\section*{Reading a quantum dot from its threshold exponents}

\subsection*{1. The dot and the data}

A gate-defined GaAs quantum dot is modelled by one spin-degenerate orbital, coupled symmetrically to two leads. The charging energy is taken as infinite, so the orbital holds zero or one electron and its mean occupancy $n$ lies between 0 and 1. Both leads couple through the same combination of their states. This leaves $N=2$ spin flavours and $M=1$ screening channel. The temperature is zero, the lead band is flat and wide, and $\hbar=1$. The coupling is $\Gamma=\pi\rho V^2$, with $\rho$ the density of lead states per spin and $V$ the tunnelling amplitude to the coupled combination. With this convention $\Gamma$ is the half width at half maximum of the orbital without interaction.

The singly occupied state is written with an auxiliary fermion $f_\sigma$, the empty state with an auxiliary boson $b$, and the dot electron is $d_\sigma=b^\dagger f_\sigma$. The constraint is that exactly one auxiliary particle is present. The spectral functions $A_f(\omega)$ and $A_b(\omega)$ start at a common threshold, from which $\omega$ is measured.

Two solvers were applied to the same dot. One uses the non-crossing approximation (NCA); the other treats the model without truncating the diagrams. The labels of the two output files were lost. The values below are made for the exercise and rounded as data are. Each has an independent relative standard error $\sigma$ of 1\,\%; the energies carry no error.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\omega$ (neV) & $A_f$ ($\mu$eV$^{-1}$) & $A_b$ ($\mu$eV$^{-1}$)\\
\hline
File A & 0.01 & 2.01 & 19.8\\
File A & 1 & 0.434 & 0.914\\
File B & 0.01 & 20 & 7.25\\
File B & 1 & 2.05 & 0.468\\
\hline
\end{tabular}
\end{center}

Three things are to be found: which file is the NCA file, the coupling $\Gamma$, and the occupancy $n$.

\subsection*{2. Threshold exponents of the NCA}

The derivation keeps $N$ and $M$ general. For $M$ channels the boson carries a channel index. The NCA retains the lowest self-energy diagrams, with full propagators inside them. At zero temperature and with band cutoff $D$,
\begin{equation}
\Sigma_f(\omega)=\frac{M\Gamma}{\pi}\int_0^D\! d\epsilon\, G_b(\omega-\epsilon),\qquad
\Sigma_b(\omega)=\frac{N\Gamma}{\pi}\int_0^D\! d\epsilon\, G_f(\omega-\epsilon).
\end{equation}
Differentiate with respect to $\omega$. Each integral gives the propagator at $\omega$ minus the propagator at $\omega-D$. Below threshold the second is at most $1/D$ in magnitude, because the spectral functions are normalised to one and vanish for negative energy. It drops out as $D\to\infty$.

Set $\omega=-s$ with $s>0$, and define $g_f=-1/G_f$ and $g_b=-1/G_b$, which are real and positive there. With $a=M\Gamma/\pi$ and $c=N\Gamma/\pi$,
\begin{equation}
\frac{dg_f}{ds}=1+\frac{a}{g_b},\qquad \frac{dg_b}{ds}=1+\frac{c}{g_f}.
\label{eq:flow}
\end{equation}
Dividing one equation by the other and integrating gives
\begin{equation}
g_f+c\ln g_f=g_b+a\ln g_b+\mathrm{const}.
\end{equation}
Both functions therefore reach zero together, with $g_b\propto g_f^{N/M}$ near threshold. There the terms $a/g_b$ and $c/g_f$ dominate Eq.~(\ref{eq:flow}), and the solution is
\begin{equation}
g_f=\kappa_f s^{\beta_f},\quad g_b=\kappa_b s^{\beta_b},\quad
\beta_f=\frac{M}{N+M},\quad \beta_b=\frac{N}{N+M},\quad
\kappa_f\kappa_b=\frac{(N+M)\Gamma}{\pi}.
\end{equation}

To go above threshold, replace $s$ by $\omega e^{-i\pi}$, as the retarded function requires. With $A=-\mathrm{Im}\,G/\pi$,
\begin{equation}
A_f=\frac{\sin\pi\beta_f}{\pi\kappa_f}\,\omega^{-M/(N+M)},\qquad
A_b=\frac{\sin\pi\beta_b}{\pi\kappa_b}\,\omega^{-N/(N+M)}.
\end{equation}
For the dot the NCA exponents are $1/3$ and $2/3$. Neither the level position nor the occupancy enters them. The product of the amplitudes does contain the coupling:
\begin{equation}
\omega A_fA_b=\frac{\sin^2(\pi/3)}{3\pi\Gamma}=\frac{1}{4\pi\Gamma}
\qquad (N=2,\;M=1).
\label{eq:gamma}
\end{equation}

\subsection*{3. What the NCA predicts for the dot electron}

The conductance needs the spectral function $A_d$ of the dot electron, with its energy measured from the Fermi level. In the NCA it is a convolution of an occupied auxiliary function $A^-$, which lies below threshold, with an empty one from Section 2:
\begin{equation}
A_d(\omega)=\int_0^{\omega}\!dx\,A_b^-(-x)\,A_f(\omega-x)\qquad(\omega>0).
\label{eq:conv}
\end{equation}
For $\omega<0$ the roles of $f$ and $b$ are exchanged and $\omega$ is replaced by $|\omega|$.

The occupied functions obey
\begin{equation}
g_f^2A_f^-=a\int_0^s A_b^-\,ds',\qquad g_b^2A_b^-=c\int_0^s A_f^-\,ds'.
\label{eq:occ}
\end{equation}
Call the two left-hand sides $\varphi_f$ and $\varphi_b$. Equations~(\ref{eq:flow}) and (\ref{eq:occ}) then imply that
\begin{equation}
J=\varphi_f\left(1+\frac{c}{g_f}\right)+\varphi_b\left(1+\frac{a}{g_b}\right)
\end{equation}
does not depend on $s$. Its value follows from the two ends.
\begin{itemize}
\item For $s\to\infty$ the functions $g_f$ and $g_b$ diverge, so $J=\varphi_f+\varphi_b$. The constraint $N\int A_f^-+M\int A_b^-=1$ makes this equal to $\Gamma/\pi$.
\item For $s\to0$ Eq.~(\ref{eq:occ}) is solved by $A_f^-=C/g_f$ and $A_b^-=C/g_b$, so $J=(a+c)C$.
\end{itemize}
Hence $C=1/(N+M)$. In Eq.~(\ref{eq:conv}) the powers of $\omega$ cancel, since $\beta_f+\beta_b=1$. The remaining integral is the beta function $B(\beta_f,\beta_b)=\pi/\sin\pi\beta_f$, and
\begin{equation}
\pi\Gamma A_d(0)=\frac{\pi^2}{(N+M)^2}.
\label{eq:ncaA}
\end{equation}

\paragraph{The cusp.} The terms 1 in Eq.~(\ref{eq:flow}) supply the next order. Relative to the leading terms they are $g_f/c\propto s^{M/(N+M)}$ and $g_b/a\propto s^{N/(N+M)}$. For $N=2$, $M=1$ the first is the larger as $s\to0$. Inserting $g_b=\kappa_bs^{2/3}(1+qs^{1/3})$ and $g_f=\kappa_fs^{1/3}(1+ps^{1/3})$ into Eq.~(\ref{eq:flow}) gives
\begin{equation}
q=\frac{3}{2\kappa_b},\qquad p=-\frac q2 .
\end{equation}
Equation~(\ref{eq:occ}) then multiplies $A_b^-$ by $1-2qs^{1/3}$ and leaves $A_f^-$ unchanged to this order. Above threshold, $A_b$ acquires the factor $1-q\omega^{1/3}$, while the correction to $G_f$ is a real constant and leaves $A_f$ unchanged. The convolution becomes
\begin{equation}
\frac{A_d(\omega)}{A_d(0)}=1-\eta\,q\,\frac{B(2/3,2/3)}{B(1/3,2/3)}\,|\omega|^{1/3}+\dots,\qquad
\eta=\begin{cases}2,&\omega>0\\ 1,&\omega<0.\end{cases}
\end{equation}

In the Kondo limit the charge is frozen and $g_f\ll c$ at all energies considered, so the 1 in the boson equation is dropped. The same steps with $f$ and $b$ exchanged then give, for $\omega<0$,
\begin{equation}
\frac{A_d(\omega)}{A_d(0)}=1-\frac{12}{5\kappa_f}\,\frac{B(4/3,1/3)}{B(1/3,2/3)}\,|\omega|^{2/3}+\dots
\end{equation}
This is the power $N/(N+M)$. Either way the slope at the Fermi level is infinite. A Fermi liquid has a dot self-energy whose real part is linear and whose imaginary part is quadratic in $\omega$ at low energy, so its $A_d$ has a finite slope. The NCA solution is therefore not a Fermi liquid.

For $N=M=2$ both powers equal $1/2$. This agrees with the two-channel Kondo fixed point, where boundary conformal field theory assigns the leading spin operator the dimension $N/(N+M)=1/2$.

\subsection*{4. Exponents of the Fermi liquid}

With $M=1$ the ground state is a Fermi liquid, and the Friedel sum rule gives each spin flavour the phase shift $\delta=\pi n/N$. Creating an auxiliary particle switches on the dot suddenly. By Anderson's orthogonality theorem in Hopfield's form, the amplitude to remain in the initial state decays as $t^{-\gamma}$. Here $\gamma=\sum_\sigma(\Delta n_\sigma)^2$, and $\Delta n_\sigma$ is the charge of flavour $\sigma$ that the dot must still draw in to reach its ground state. A decay $t^{-\gamma}$ corresponds to a threshold law $\omega^{\gamma-1}$, so the exponent in $A\propto\omega^{-\alpha}$ is $\alpha=1-\gamma$.

\begin{itemize}
\item \emph{Boson.} The dot starts empty, every flavour must supply $n/N$, and $\gamma_b=n^2/N$.
\item \emph{Fermion.} One flavour starts with a full electron and has $\Delta n=n/N-1$. The other $N-1$ flavours have $\Delta n=n/N$. Thus $\gamma_f=1-(2n-n^2)/N$.
\end{itemize}
The exponents are
\begin{equation}
\alpha_f=\frac{2n-n^2}{N},\qquad \alpha_b=1-\frac{n^2}{N}.
\label{eq:exact}
\end{equation}
At $n=1$ and $N=2$ both equal $1/2$, in contrast to the NCA pair $1/3$ and $2/3$.

\subsection*{5. Inverting the data}

\paragraph{Step 1: slopes.} Two samples of a power law give
\begin{equation}
\alpha=\frac{\ln[A(\omega_1)/A(\omega_2)]}{\ln(\omega_2/\omega_1)},\qquad
\delta\alpha=\frac{\sqrt2\,\sigma}{\ln(\omega_2/\omega_1)} .
\label{eq:slope}
\end{equation}
The error follows because $\delta\ln A=\sigma$ for each sample and the two errors are independent. Here $\delta\alpha$ is 0.0031, and the slopes are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\alpha_f$ & $\alpha_b$ & $\alpha_f+\alpha_b$\\
\hline
File A & 0.333 & 0.668 & 1.001\\
File B & 0.495 & 0.595 & 1.090\\
\hline
\end{tabular}
\end{center}

\paragraph{Step 2: which file is which.} File A matches $1/3$ and $2/3$ within two standard errors. File B misses $1/3$ by more than ten. A second test uses Eq.~(\ref{eq:exact}), which gives two separate estimates of the occupancy for $N=2$:
\begin{equation}
n_b=\sqrt{2(1-\alpha_b)},\qquad n_f=1-\sqrt{1-2\alpha_f}.
\label{eq:n}
\end{equation}
The minus sign in $n_f$ is fixed by $n\le1$. File A would give $n_b$ = 0.815 and $n_f$ = 0.422, which contradict each other. File B gives $n_b$ = 0.900 and $n_f$ = 0.896, which agree within the error found in Step 4. File A is the NCA file.

Step 2 is illustrated by plotting the Fermi-liquid exponents of Eq.~(\ref{eq:exact}) against $n$ for $N=2$ and $M=1$, with each measured slope placed on its own curve at the occupancy it implies. The two points of file B lie almost at the same $n$, whereas those of file A are far apart.

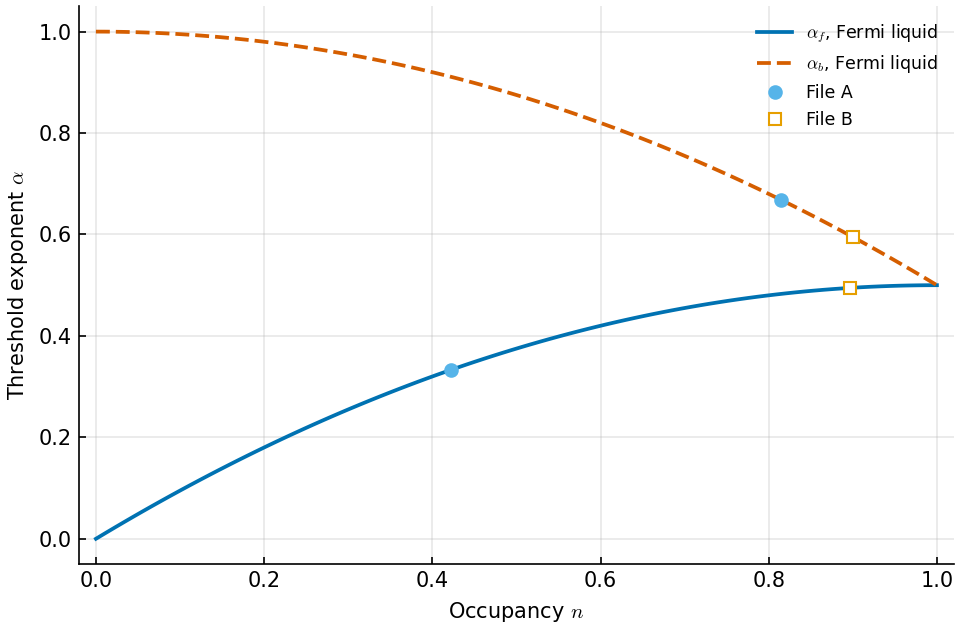

\paragraph{Step 3: the coupling.} Equation~(\ref{eq:gamma}) holds at both energies of file A. The geometric mean of the two products uses all four samples:
\begin{equation}
\Gamma=\frac{1}{4\pi\sqrt{P_1P_2}},\qquad P_i=\omega_iA_f(\omega_i)A_b(\omega_i).
\end{equation}
In $\ln\Gamma$ each of the four samples has weight $-1/2$, so $\delta\Gamma/\Gamma=\tfrac12\sqrt4\,\sigma=\sigma$. The result is $\Gamma$ = 0.200 $\pm$ 0.002 meV.

This step assumes that the samples lie in the power-law range. The data can check that. The first correction to $A_b$ is $q\omega^{1/3}$, and eliminating $\kappa_b$ in favour of the measured $A_b$ gives
\begin{equation}
q\,\omega^{1/3}=\frac{3\pi\,\omega A_b(\omega)}{2\sin(2\pi/3)} .
\end{equation}
At the higher energy this is 0.50\,\%, below the error of a single sample. The correction of the same order to $A_f$ vanishes, as shown in Section 3.

\paragraph{Step 4: the occupancy.} Differentiating Eq.~(\ref{eq:n}) gives
\begin{equation}
\delta n_b=\frac{\delta\alpha}{n_b},\qquad \delta n_f=\frac{\delta\alpha}{1-n_f}.
\end{equation}
For file B these are 0.0034 and 0.030. The boson slope is the better gauge: near $n=1$ the fermion exponent is stationary, since $d\alpha_f/dn=1-n$, and a small error in it becomes a large error in $n$. The adopted value is $n$ = 0.900 $\pm$ 0.003, with the fermion slope as a cross-check.

\subsection*{6. Consequence for the conductance}

For symmetric coupling the zero-bias conductance at zero temperature is
\begin{equation}
G=\frac{2e^2}{h}\,\pi\Gamma A_d(0).
\end{equation}
In the Fermi liquid the Friedel sum rule makes the last factor $\sin^2(\pi n/2)$. Its error is
\begin{equation}
\delta\!\left(\sin^2\frac{\pi n}{2}\right)=\frac{\pi}{2}\sin(\pi n)\,\delta n .
\end{equation}
In the NCA the factor is given by Eq.~(\ref{eq:ncaA}). The two predictions for the same dot are as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Description & $G$ in units of $2e^2/h$\\
\hline
Fermi liquid, $n$ from file B & 0.976 $\pm$ 0.002\\
NCA & 1.097\\
\hline
\end{tabular}
\end{center}

The gap between them exceeds ten times the propagated error. The NCA value also lies above $2e^2/h$, the largest value that $\sin^2(\pi n/2)$ permits for one spin-degenerate orbital. It contains no $n$, so at zero temperature the NCA conductance does not respond when a gate shifts the level, whereas the Fermi-liquid conductance does.

Correct exponents alone do not repair the NCA. The occupied functions involve the same overlaps as the empty ones and share their exponents. Putting Eq.~(\ref{eq:exact}) with $N=2$ into the convolution (\ref{eq:conv}) yields
\begin{equation}
A_d\propto|\omega|^{1-\alpha_f-\alpha_b}=|\omega|^{-n(1-n)},
\end{equation}
which diverges at the Fermi level for $0<n<1$. The Friedel sum rule requires a finite value. The convolution must therefore be supplemented by vertex corrections, the diagrams that connect the fermion and boson lines.

The inversion thus divides the work between the files. The NCA amplitudes return the coupling $\Gamma$ that entered the calculation, and the NCA exponents return the ratio $N/M$. The occupancy, and with it the Fermi-liquid conductance, is taken here from the Fermi-liquid exponents.